\section{One film, two contact patterns}

A tungsten film oxidises in a polishing slurry, and passing pad asperities strip the oxide. Let two pads strike a film point equally often, one at regular intervals and one at random. This guide proves that the regular pad removes at least as much metal. For a current that decays as a power of time it also finds the factor lost by Poisson contacts. At each \textbf{Predict}, stop and commit to an answer before reading on.

Four premises carry the derivation.
\begin{enumerate}
\item A contact is instantaneous. It strips all the oxide formed since the previous contact, takes no unoxidised metal, and leaves the same bare surface each time. This is full renewal.
\item The oxidation current density $i(t)\ge 0$ depends on the age $t$ alone, that is, on the time since the last contact. It does not increase with $t$, and its integral from zero to any finite age is finite and positive.
\item The whole current oxidises metal, at $z$ electrons per atom, and the oxidised metal leaves at the next contact.
\item The pads being compared share the same $i(t)$ and the same mean interval $\bar t>0$ between contacts.
\end{enumerate}

The charge per area grown by age $t$ is
\begin{equation}
Q(t)=\int_0^t i(u)\,du ,\qquad Q(0)=0 .
\label{Q}
\end{equation}
By the first and third premises, a contact that ends an interval of length $t$ removes $Q(t)/(ze)$ metal atoms per area, where $e$ is the elementary charge. Removal is therefore proportional to charge, and the two patterns can be compared through charge alone.

\section{Move one contact}

Begin with contacts spaced by $\bar t$. Shift one of them earlier by $\delta<\bar t$ and leave its neighbours in place. The two intervals beside it become $\bar t-\delta$ and $\bar t+\delta$, so their sum is unchanged.

\paragraph{Predict.} Does the total charge from the two intervals rise, fall or stay the same?

\paragraph{Answer.} It cannot rise. The shortened interval loses the charge that would have flowed between ages $\bar t-\delta$ and $\bar t$. The current there is at least $i(\bar t)$, so the loss is at least $i(\bar t)\delta$. The lengthened interval gains the charge that flows between ages $\bar t$ and $\bar t+\delta$. The current there is at most $i(\bar t)$, so the gain is at most $i(\bar t)\delta$. Young film is exchanged for old film, and old film oxidises no faster.

The same comparison works for any pair of ages $t\ge0$ and $s>0$. If $t>s$, then $i(u)\le i(s)$ throughout the range from $s$ to $t$, and
\begin{equation}
Q(t)-Q(s)=\int_s^t i(u)\,du\le i(s)(t-s).
\end{equation}
If $t<s$, then $i(u)\ge i(s)$ throughout the range from $t$ to $s$, and
\begin{equation}
Q(t)-Q(s)=-\int_t^s i(u)\,du\le -i(s)(s-t)=i(s)(t-s).
\end{equation}
Both cases give one inequality:
\begin{equation}
Q(t)\le Q(s)+i(s)(t-s).
\label{tangent}
\end{equation}
The right side is a straight line in $t$ that touches $Q$ at $t=s$. The curve lies on or below every such line, so $Q$ is concave. If $i$ is strictly decreasing, each integral comparison is strict, and equality in \eqref{tangent} requires $t=s$.

\section{Any sequence of contacts}

Take $N$ successive intervals $t_1,\dots,t_N$ with mean
\begin{equation}
\bar t=\frac1N\sum_{n=1}^N t_n .
\end{equation}
The charge removed per area and time, averaged over the whole sequence, is
\begin{equation}
j=\frac{\sum_n Q(t_n)}{\sum_n t_n}.
\label{ledger}
\end{equation}

\paragraph{Predict.} Inequality \eqref{tangent} holds for every $s>0$. Which $s$ makes the linear term vanish when the inequality is summed over the intervals?

\paragraph{Answer.} The choice is $s=\bar t$, because the deviations from the mean add to zero:
\begin{equation}
\sum_n Q(t_n)\le NQ(\bar t)+i(\bar t)\sum_n(t_n-\bar t)=NQ(\bar t).
\label{sum}
\end{equation}
Division by the total time $N\bar t$ gives
\begin{equation}
j\le \frac{Q(\bar t)}{\bar t}\equiv j_{\mathrm{per}} .
\label{bound}
\end{equation}
The right side is the average current density under periodic contacts, since then every $t_n$ equals $\bar t$. Periodic contacts therefore attain the bound. If $i$ is strictly decreasing, no other sequence with the same mean attains it.

This step used no probability. The intervals may be correlated, may drift, or may repeat in a complicated pattern. What enters is their number and their sum.

\section{Random contacts}

Now let the intervals be independent draws from one distribution with finite mean $E[t]=\bar t$. Setting $s=\bar t$ in \eqref{tangent} and taking the expectation gives
\begin{equation}
E[Q(t)]\le Q(\bar t)+i(\bar t)\,(E[t]-\bar t)=Q(\bar t).
\label{jensen}
\end{equation}
This is Jensen's inequality for $Q$. It also shows that $E[Q(t)]$ is finite.

Divide the numerator and denominator of \eqref{ledger} by $N$. By the strong law of large numbers, the numerator tends to $E[Q(t)]$ and the denominator to $E[t]$, with probability one. The long-run current density is therefore
\begin{equation}
j=\frac{E[Q(t)]}{E[t]}\le\frac{Q(\bar t)}{\bar t}.
\label{renewal}
\end{equation}

\paragraph{Predict.} Could the long-run rate have been written as $E[Q(t)/t]$, the mean of the rates in the separate intervals?

\paragraph{Answer.} No. Equation \eqref{ledger} can be rewritten as
\begin{equation}
j=\sum_n\frac{t_n}{\sum_l t_l}\,\frac{Q(t_n)}{t_n},
\end{equation}
so each interval's rate carries a weight proportional to its length. The expression $E[Q(t)/t]$ gives short and long intervals equal weight. A later section shows that this mistake can reverse the ranking of the pads.

\section{A current that decays as a power}

Let the current after renewal be
\begin{equation}
i(t)=A\,t^{-m},\qquad A>0,\quad 0<m<1 .
\label{power}
\end{equation}
It decreases strictly. It diverges at zero age, but its integral converges there because $m<1$:
\begin{equation}
Q(t)=A\int_0^t u^{-m}\,du=\frac{A}{1-m}\,t^{1-m}.
\label{Qpower}
\end{equation}
Periodic contacts therefore give
\begin{equation}
j_{\mathrm{per}}=\frac{Q(\bar t)}{\bar t}=\frac{A}{1-m}\,\bar t^{-m}.
\label{jper}
\end{equation}

For Poisson contacts the intervals are independent, with probability density $e^{-t/\bar t}/\bar t$.

\paragraph{Predict.} Which moment of this density is needed, and which special function will it produce?

\paragraph{Answer.} Equation \eqref{Qpower} calls for the moment of order $1-m$. With $x=t/\bar t$,
\begin{equation}
E[t^{1-m}]=\bar t^{\,1-m}\int_0^\infty x^{1-m}e^{-x}\,dx=\bar t^{\,1-m}\,\Gamma(2-m),
\end{equation}
by the definition $\Gamma(s)=\int_0^\infty x^{s-1}e^{-x}dx$ with $s=2-m$. Inserting this in \eqref{renewal} gives
\begin{equation}
j_{\mathrm{Poi}}=\frac{A}{1-m}\,\bar t^{-m}\,\Gamma(2-m)=\Gamma(2-m)\,j_{\mathrm{per}} .
\label{main}
\end{equation}
The prefactor $A$ and the mean interval cancel from the ratio. The exponent $m$ alone fixes the fraction of the periodic removal that survives.

\section{Check the result through film age}

The average current can also be found by asking how old the film is at a random moment. Write $Q(t)$ as an integral over all ages $a$, keeping the ages below $t$. All terms are non-negative, so expectation and integration may be exchanged:
\begin{equation}
j=\frac{E[Q(t)]}{\bar t}=\int_0^\infty i(a)\,\frac{P(t>a)}{\bar t}\,da .
\label{age}
\end{equation}
The factor $P(t>a)/\bar t$ is the density of film ages. For periodic contacts it is uniform from zero to $\bar t$. For Poisson contacts it is $e^{-a/\bar t}/\bar t$.

\paragraph{Predict.} What is the mean film age in each case?

\paragraph{Answer.} It is $\bar t/2$ for periodic contacts and $\bar t$ for Poisson contacts. Both pads make the same number of contacts, yet the film under the random pad is on average twice as old. A random moment is more likely to fall in a long interval than in a short one.

With the power law, \eqref{age} gives for Poisson contacts
\begin{equation}
j_{\mathrm{Poi}}=\frac{A}{\bar t}\int_0^\infty a^{-m}e^{-a/\bar t}\,da=A\,\bar t^{-m}\,\Gamma(1-m).
\end{equation}
Since $\Gamma(2-m)=(1-m)\Gamma(1-m)$, this agrees with \eqref{main}.

\section{Where the loss is greatest}

\paragraph{Predict.} As $m$ rises from zero to one, the current decays more steeply. Does the Poisson loss keep growing?

\paragraph{Answer.} It does not. The ratio $\Gamma(2-m)$ tends to $\Gamma(2)=1$ as $m\to0$ and to $\Gamma(1)=1$ as $m\to1$. Between these ends, differentiate the defining integral twice:
\begin{equation}
\Gamma''(s)=\int_0^\infty(\ln x)^2x^{s-1}e^{-x}\,dx>0 .
\end{equation}
The gamma function is thus strictly convex for $s>0$. It equals one at $s=1$ and at $s=2$, so it lies below one between these points and has a single minimum there. The minimum satisfies $\Gamma'(2-m)=0$, which gives $m=$ 0.538. The ratio is then 0.886, so the largest Poisson loss for any exponent between zero and one is 11.4\%.

The two ends have different causes. Near $m=0$ the current is almost constant, so total time fixes the charge. Near $m=1$ the factor $t^{1-m}$ is almost independent of $t$, so each interval yields nearly the same charge and the number of contacts fixes the total. Both pads share the same total time and the same number of contacts.

Convexity also exposes the faulty average. For Poisson contacts,
\begin{equation}
E\!\left[\frac{Q(t)}{t}\right]=\frac{A}{1-m}E[t^{-m}]=\Gamma(1-m)\,j_{\mathrm{per}} .
\end{equation}
The argument $1-m$ lies below one, outside the span between the two points where $\Gamma=1$, so strict convexity makes $\Gamma(1-m)>1$. The unweighted mean would declare the random pad the better one, against \eqref{bound}.

\section{Is Poisson the worst pattern?}

\paragraph{Predict.} Can a pattern with the same mean interval remove less than Poisson contacts do?

\paragraph{Answer.} Yes. Gather the contacts into tight groups of $n$. In the limit of vanishing spacing within a group, $n-1$ intervals shrink to zero and one has length $n\bar t$. The short intervals yield no charge because $Q(0)=0$, and
\begin{equation}
j=\frac{Q(n\bar t)}{n\bar t}=n^{-m}\,j_{\mathrm{per}} .
\end{equation}
This tends to zero as $n$ grows, while the Poisson ratio stays fixed at $\Gamma(2-m)$. For the power-law current at a given mean interval, removal thus has the upper bound $j_{\mathrm{per}}$ but no positive lower bound. All but the first contact in a group are wasted on film that has had no time to oxidise.

\section{Moulded asperities with some scatter}

A family of distributions links Poisson contacts to more regular ones. Let $M_k$ be the mean of $k$ independent exponential variables, each of mean $\bar t$, and draw each contact interval independently from the distribution of $M_k$. The mean interval is $\bar t$ and its standard deviation is $\bar t/\sqrt k$. The case $k=1$ is Poisson.

\paragraph{Predict.} Must removal rise, or at least not fall, when $k$ increases by one?

\paragraph{Answer.} It cannot fall. Take $k+1$ exponential variables with sum $S$. Leave out one of them, $X_l$, and average the other $k$ to get $M_k^{(l)}=(S-X_l)/k$. The mean of these $k+1$ averages is
\begin{equation}
\frac1{k+1}\sum_{l=1}^{k+1}\frac{S-X_l}{k}=\frac{(k+1)S-S}{k(k+1)}=\frac{S}{k+1}=M_{k+1}.
\end{equation}
Inequality \eqref{sum}, applied to the $k+1$ values $M_k^{(l)}$, gives
\begin{equation}
Q(M_{k+1})\ge\frac1{k+1}\sum_{l=1}^{k+1}Q\!\left(M_k^{(l)}\right).
\end{equation}
Each $M_k^{(l)}$ has the distribution of $M_k$, so the expectation is $E[Q(M_{k+1})]\ge E[Q(M_k)]$.

For the power law, the scaled interval $x=M_k/\bar t$ has the gamma density $k^kx^{k-1}e^{-kx}/\Gamma(k)$. Its moment of order $1-m$ is the ratio to periodic removal:
\begin{equation}
R_k=\frac{k^k}{\Gamma(k)}\int_0^\infty x^{k-m}e^{-kx}\,dx=\frac{\Gamma(k+1-m)}{k^{1-m}\,\Gamma(k)} .
\label{Rk}
\end{equation}
Setting $k=1$ recovers $\Gamma(2-m)$.

Scattered contacts with $k=1$, 2 and 5 are compared with periodic contacts of the same mean interval in the figure, which plots the ratio $R_k$ against the exponent $m$. Each curve dips below one between the two ends, where the pattern of contacts ceases to matter. The dip becomes shallower as $k$ rises, so more regular contacts recover part of the Poisson loss at every exponent in between.

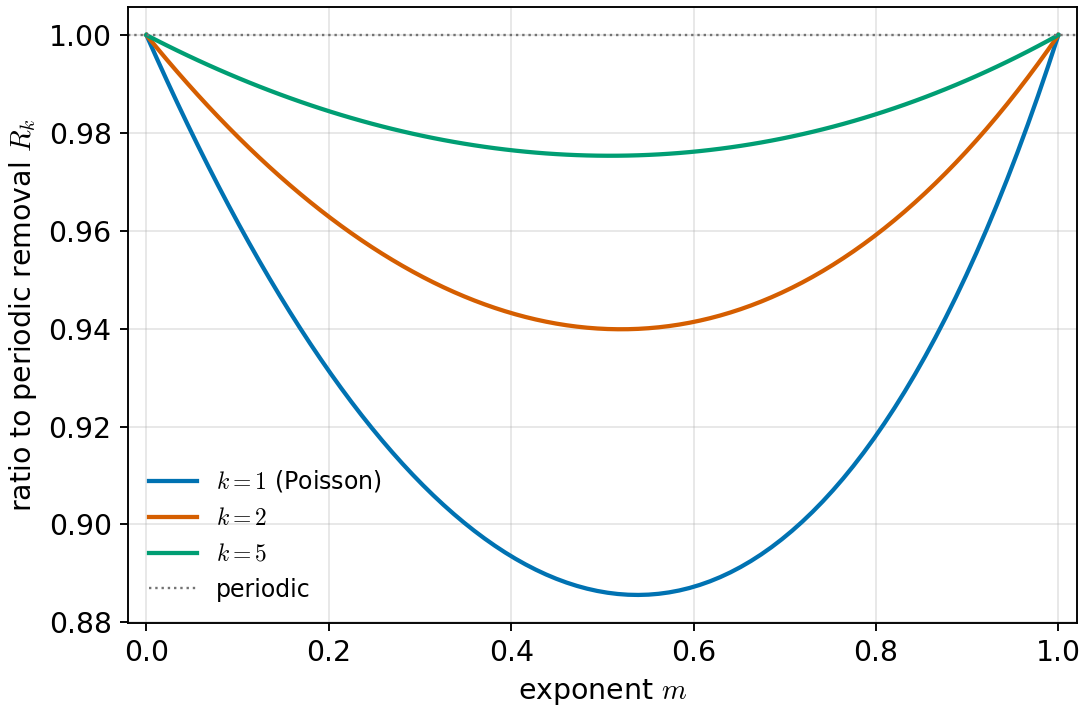

\section{What a random pad needs to catch up}

Let the Poisson pad strike more often, with mean interval $t'$, until it matches the periodic pad.

\paragraph{Predict.} If the Poisson pad loses a fraction of the removal, is the same fractional rise in contact frequency enough?

\paragraph{Answer.} Equate the two rates, using \eqref{jper} and \eqref{main}:
\begin{equation}
\Gamma(2-m)\,t'^{-m}=\bar t^{-m}
\quad\Longrightarrow\quad
t'=\bar t\,\Gamma(2-m)^{1/m}.
\label{catch}
\end{equation}
Removal grows as contact frequency to the power $m<1$. The frequency must therefore rise by the factor $\Gamma(2-m)^{-1/m}$, which exceeds the factor $\Gamma(2-m)^{-1}$ missing from the removal.

\section{Numerical illustration}

Consider a model tungsten film under a pad with regularly moulded asperities. Their layout is such that each film point is struck once per 20 mm of sliding, and the sliding speed is 1 m/s. The mean interval is
\begin{equation}
\bar t=\frac{L}{v},
\end{equation}
which is 20 ms. The film obeys \eqref{power} with an assumed exponent $m=$ 0.6. The prefactor is written as $A=i_1t_1^m$, where $i_1$ is the current density at age $t_1$. The assumed values are $i_1=$ 10 mA/cm$^2$ and $t_1=$ 10 ms. Each removed atom is assumed to give up $z=$ 6 electrons. Equation \eqref{jper} becomes
\begin{equation}
j_{\mathrm{per}}=\frac{i_1}{1-m}\left(\frac{t_1}{\bar t}\right)^m .
\end{equation}

Three pads with the same mean interval are compared: a periodic one, a moulded one with scatter described by an assumed $k=$ 25, and a Poisson one. For the scattered pad the standard deviation of the interval is 20\% of the mean.

\paragraph{Predict.} Rank the three pads and guess how much of the Poisson loss the scattered pad avoids.

\paragraph{Answer.} The removal rate is $j/(ze)$, and the model gives:

\begin{center}
\begin{tabular}{lccc}
Contacts & Ratio to periodic & $j$ (mA/cm$^2$) & Atoms per nm$^2$ and s\\ \hline
Periodic & 1 & 16.5 & 172\\
Scattered & 0.9952 & 16.4 & 171\\
Poisson & 0.8873 & 14.6 & 152
\end{tabular}
\end{center}

The Poisson pad loses 11.3\% of the periodic removal, and the scattered pad loses 0.479\%. The scattered pad thus avoids 95.7\% of the Poisson loss.

By \eqref{catch}, the Poisson pad matches the periodic one when its mean interval is shortened to 16.4 ms. With the same mean spacing of contacts along the track, and with $i(t)$ and full renewal unaffected by speed, this requires sliding at 1.22 m/s instead of 1 m/s.